# Smoothing law for split surfaces during annealing

Surface diffusion damps each sinusoidal component of a rough surface exponentially in time. If the initial spectrum is flat at long wavelengths, the total roughness nevertheless follows a slow power law at late times: its root-mean-square (rms) value falls as $t^{-1/4}$. This text derives both statements and the prefactor, then applies them to a model germanium-on-insulator film annealed in hydrogen.

## 1. Premises and conventions

The surface height above its mean plane is $h(\mathbf r,t)$, with $\mathbf r=(x,y)$ in the plane. The premises are:

1. Slopes are small, $|\nabla h|\ll 1$, so the lowest order in the slope is kept.
2. The surface energy per area $\gamma$ is the same for every surface orientation and does not depend on film thickness. The film stays continuous, and elastic energy is left out.
3. Atoms move along the surface alone. The hydrogen ambient neither adds nor removes germanium, and the surface is free of oxide.
4. The surface diffusion coefficient $D_s$, the areal density of mobile atoms $\nu$ and the temperature $T$ are uniform and constant.
5. The initial roughness is statistically homogeneous and isotropic. Its power spectrum $W_0(q)$ is bounded and tends to a finite value $W>0$ as $q\to0$. This is what "flat at long wavelengths" means here.

The wavenumber is $q=2\pi/\lambda$ for a wavelength $\lambda$. On a periodic square of side $L$ the height is expanded as

$$h(\mathbf r,t)=\sum_{\mathbf q}h_{\mathbf q}(t)\,e^{i\mathbf q\cdot\mathbf r},$$

where both components of $\mathbf q$ are integer multiples of $2\pi/L$. With angle brackets for the average over surfaces prepared in the same way, the power spectrum is

$$W(q,t)=L^2\langle|h_{\mathbf q}(t)|^2\rangle ,\qquad W_0(q)=W(q,0).$$

It has the dimension of length to the fourth power.

## 2. From surface energy to an equation of motion

**Energy.** The area of the surface above an element $d^2r$ is $\sqrt{1+|\nabla h|^2}\,d^2r$. Since $\sqrt{1+p^2}=1+p^2/2+\dots$ for small $p$, the surface energy is

$$E=\text{const}+\frac{\gamma}{2}\int|\nabla h|^2\,d^2r .$$

**Chemical potential.** Change the height by a small amount $\delta h$. Integration by parts on the periodic square gives

$$\delta E=\gamma\int\nabla h\cdot\nabla\delta h\,d^2r=-\gamma\int(\nabla^2h)\,\delta h\,d^2r .$$

One atom of volume $\Omega$ added near a point $\mathbf r$ makes $\int\delta h\,d^2r=\Omega$. The energy per added atom, measured from that of a flat surface, is therefore

$$\mu=-\gamma\,\Omega\,\nabla^2h .$$

On a crest $\nabla^2h<0$, so $\mu>0$. In a valley the sign is reversed.

**Flux.** By the Nernst–Einstein relation, atoms drift with velocity $-(D_s/k_BT)\nabla\mu$. The number crossing a unit length of line per unit time is

$$\mathbf J=-\frac{D_s\nu}{k_BT}\nabla\mu ,$$

which points from high to low chemical potential.

**Conservation.** The column of material above a unit area contains $h/\Omega$ atoms in addition to those below the mean plane. Since atoms arrive by surface flow alone,

$$\frac{1}{\Omega}\frac{\partial h}{\partial t}=-\nabla\cdot\mathbf J .$$

Inserting $\mathbf J$ and then $\mu$ gives

$$\frac{\partial h}{\partial t}=\frac{D_s\nu\Omega}{k_BT}\nabla^2\mu=-B\,\nabla^4h,\qquad B=\frac{D_s\,\nu\,\gamma\,\Omega^2}{k_BT}.$$

The coefficient $B$ has the dimension of length to the fourth power per time.

## 3. Decay of one mode and of the spectrum

Applied to $e^{i\mathbf q\cdot\mathbf r}$, the operator $\nabla^2$ gives a factor $-q^2$, so $\nabla^4$ gives $q^4$. The equation of motion is linear, and each coefficient evolves on its own:

$$\frac{dh_{\mathbf q}}{dt}=-Bq^4h_{\mathbf q}\quad\Rightarrow\quad h_{\mathbf q}(t)=h_{\mathbf q}(0)\,e^{-Bq^4t}.$$

The spectrum contains the square of the amplitude, which doubles the exponent:

$$W(q,t)=W_0(q)\,e^{-2Bq^4t}.$$

Doubling the wavelength of a mode makes its amplitude decay 16 times more slowly.

## 4. Mean-square roughness as an integral

The average of $h^2$ over the square is the sum of the squared magnitudes of its Fourier coefficients (Parseval's theorem). Hence

$$\sigma^2(t)=\sum_{\mathbf q}\langle|h_{\mathbf q}|^2\rangle=\frac{1}{L^2}\sum_{\mathbf q}W(q,t).$$

Each allowed $\mathbf q$ occupies an area $(2\pi/L)^2$ of the wavenumber plane. As $L\to\infty$ at fixed $t>0$, the sum becomes an integral:

$$\sigma^2(t)=\int\frac{d^2q}{(2\pi)^2}\,W_0(q)\,e^{-2Bq^4t}.$$

The mode $\mathbf q=0$ is absent because $h$ is measured from the mean plane. Leaving out this one term changes the sum by an amount proportional to $1/L^2$, which vanishes in the limit.

Isotropy allows the angular integration, $d^2q\to2\pi q\,dq$:

$$\sigma^2(t)=\frac{1}{2\pi}\int_0^\infty W_0(q)\,e^{-2Bq^4t}\,q\,dq .$$

## 5. The late-time law

Substitute $u=\sqrt{2Bt}\,q^2$. Then $q\,dq=du/(2\sqrt{2Bt})$ and $2Bq^4t=u^2$, so that

$$\sigma^2(t)=\frac{1}{4\pi\sqrt{2Bt}}\int_0^\infty W_0\!\left(\sqrt{\frac{u}{\sqrt{2Bt}}}\right)e^{-u^2}\,du .$$

At any fixed $u$, the argument of $W_0$ tends to zero as $t\to\infty$, so $W_0$ tends to $W$. Since $W_0$ is bounded by some constant $M$, the integrand never exceeds $Me^{-u^2}$, which has a finite integral. The dominated convergence theorem then permits the limit inside the integral. With $\int_0^\infty e^{-u^2}du=\sqrt\pi/2$,

$$\boxed{\;\sigma^2(t)\simeq\frac{W}{8\sqrt{2\pi Bt}}\;}\qquad\text{as } t\to\infty .$$

The symbol $\simeq$ means that the ratio of the two sides tends to 1. Taking the square root gives the rms roughness

$$\sigma(t)\simeq\left(\frac{W}{8}\right)^{1/2}(2\pi Bt)^{-1/4}.$$

**Why a power law appears.** At time $t$ the surviving modes lie roughly within a disc of radius $(2Bt)^{-1/4}$ in the wavenumber plane. The area of this disc is proportional to $t^{-1/2}$, and each part of it carries the nearly constant spectral density $W$. The mean square thus falls as $t^{-1/2}$ and the rms as $t^{-1/4}$.

**Time to reach a target.** Squaring the boxed law and solving for time gives

$$t_{\rm target}=\frac{W^2}{128\pi B\,\sigma_{\rm target}^4}.$$

Within the late-time law, halving the rms roughness requires 16 times the total annealing time.

**Spectrum convention.** The prefactor belongs to a spectrum integrated with $d^2q/(2\pi)^2$. If a spectrum $\widetilde W$ is instead defined by $\sigma^2=\int\widetilde W\,d^2q$, then $W=4\pi^2\widetilde W$. The same law then reads $\sigma^2\simeq\pi^2\widetilde W(0)/(2\sqrt{2\pi Bt})$.

## 6. Slopes fall faster than heights

A gradient multiplies each Fourier coefficient by $i\mathbf q$, so the mean-square slope is

$$s^2(t)=\langle|\nabla h|^2\rangle=\frac{1}{2\pi}\int_0^\infty W_0(q)\,e^{-2Bq^4t}\,q^3\,dq .$$

The integrand cannot grow with time at any $q$. If the initial mean-square slope is small, it therefore stays small. The substitution and the limit of Section 5 now lead to $\int_0^\infty u\,e^{-u^2}du=1/2$ and

$$s^2(t)\simeq\frac{W}{16\pi Bt}.$$

The rms slope falls as $t^{-1/2}$. The ratio of height to slope defines a lateral length,

$$\frac{\sigma(t)}{s(t)}\simeq(2\pi Bt)^{1/4},$$

which grows with time. The surface becomes both lower and laterally coarser.

## 7. When is "late" late enough?

A specific initial spectrum turns the limit into a usable condition. Take the Gaussian height correlation

$$\langle h(\mathbf r_0)h(\mathbf r_0+\mathbf r)\rangle=\sigma_0^2e^{-r^2/\ell^2},$$

with initial rms roughness $\sigma_0$ and correlation length $\ell$. In the limit of a large square, the spectrum is the Fourier transform of this correlation (Wiener–Khinchin theorem). The transform separates into two one-dimensional integrals, each equal to $\sqrt\pi\,\ell$ times a Gaussian in one component of $\mathbf q$. Their product is

$$W_0(q)=W e^{-q^2\ell^2/4},\qquad W=\pi\sigma_0^2\ell^2 .$$

It is bounded and tends to $W$ at small $q$, as premise 5 requires. With the same variable $u$,

$$\sigma^2(t)=\frac{W}{4\pi\sqrt{2Bt}}\int_0^\infty e^{-u^2-2zu}\,du,\qquad z=\frac{\ell^2}{8\sqrt{2Bt}} .$$

Completing the square, $u^2+2zu=(u+z)^2-z^2$, gives the roughness at any $t>0$:

$$\sigma^2(t)=\frac{W}{8\sqrt{2\pi Bt}}\;e^{z^2}\operatorname{erfc}(z).$$

The last factor is the correction to the late-time law. It equals $(2/\sqrt\pi)\int_0^\infty e^{-u^2-2zu}du$. Because $1-2zu\le e^{-2zu}\le1$, it obeys

$$1-\frac{2z}{\sqrt\pi}\le e^{z^2}\operatorname{erfc}(z)\le1 .$$

For this spectrum the late-time law therefore never underestimates the roughness. Its excess in $\sigma^2$, as a fraction of the law's own value, is at most $\varepsilon$ if $2z/\sqrt\pi\le\varepsilon$, that is, if

$$t\ge t_\varepsilon=\frac{\ell^4}{32\pi B\varepsilon^2}.$$

## 8. What a long-wavelength filter does

Suppose that a roughness evaluation discards all waves longer than a cutoff $\Lambda$. It then keeps $q>q_1=2\pi/\Lambda$, and the integral over $u$ starts at $u_1=q_1^2\sqrt{2Bt}$. For the Gaussian correlation the filtered mean square is

$$\sigma_f^2(t)=\frac{W}{8\sqrt{2\pi Bt}}\;e^{z^2}\operatorname{erfc}(z+u_1).$$

The upper bound in Section 7 says that $\operatorname{erfc}(x)\le e^{-x^2}$ for $x\ge0$. Applied here with $x=z+u_1$, it gives

$$\sigma_f^2(t)\le\frac{W}{8\sqrt{2\pi Bt}}\;e^{-u_1^2}=\frac{W}{8\sqrt{2\pi Bt}}\;e^{-2Bq_1^4t}.$$

The filtered roughness eventually falls exponentially, because the filter removes the long waves that sustain the power law. A comparison of annealing times must therefore state the cutoff along with the rms value.

## 9. Numerical illustration: split germanium-on-insulator film

Consider a model germanium-on-insulator film annealed in hydrogen at 650 °C, or $T=$ 923.15 K. All material and roughness parameters below are assumed, so the results describe this model film.

| Assumed parameter | Value |
|---|---|
| Surface diffusion coefficient $D_s$ | 10⁻⁷ cm²/s |
| Areal density of mobile atoms $\nu$ | 6 nm⁻² |
| Surface energy $\gamma$ | 1 J/m² |
| Atomic volume $\Omega$ | 0.02 nm³ |
| Initial rms roughness $\sigma_0$ | 5 nm |
| Gaussian correlation length $\ell$ | 100 nm |

**Step 1: check the slopes.** Inserting the Gaussian spectrum at $t=0$ into the slope integral gives $s(0)=2\sigma_0/\ell=$ 0.100. The mean-square slope is 0.0100.

**Step 2: find the two coefficients.** The formulas for $B$ and $W$ give

- $B=$ 1.88 × 10⁶ nm⁴/s,
- $W=$ 7.85 × 10⁵ nm⁴.

**Step 3: check the time.** For an excess of at most 5 % in $\sigma^2$, the sufficient time is $t_\varepsilon=$ 211 s. An anneal of 600 s is longer than this.

**Step 4: evaluate the roughness.** After 600 s the late-time law gives

$\sigma=$ 1.08 nm.

The full Gaussian expression gives 1.06 nm. The lateral length $(2\pi Bt)^{1/4}$ is 290 nm, and the rms slope from the late-time law is 0.00372.

The table extends the anneal by factors of 4 and 16. Its last column discards waves longer than $\Lambda=$ 2 µm.

| Time (s) | Late-time law, $\sigma$ (nm) | Full expression, $\sigma$ (nm) | Filtered, $\sigma_f$ (nm) |
|---|---|---|---|
| 600 | 1.08 | 1.06 | 0.751 |
| 2400 | 0.763 | 0.758 | 0.322 |
| 9600 | 0.540 | 0.538 | 0.0475 |

From the first row to the last, the late-time law falls by a factor of 2, while the filtered roughness falls by a factor of 15.8.

Step 4 is repeated in the figure over a continuous range of annealing times, showing all three roughness values at 650 °C for $\sigma_0=$ 5 nm, $\ell=$ 100 nm and $\Lambda=$ 2 µm. The late-time law lies well above the full expression at short times and nearly coincides with it from $t_\varepsilon$ (vertical line) onward. The filtered roughness starts close to the full expression but drops ever more steeply below it at long times.

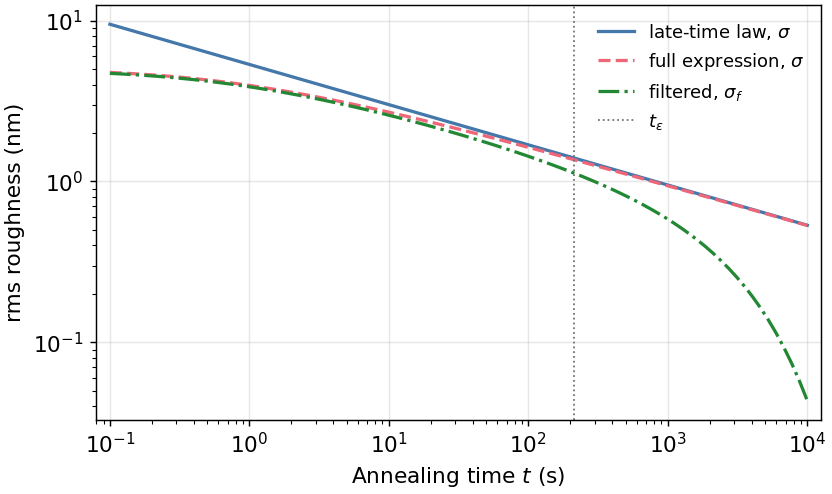

**Step 5: set a target.** For an rms roughness of 0.5 nm, the inverted law requires a total time of 1.30 × 10⁴ s, or 3.62 hours, at the same temperature.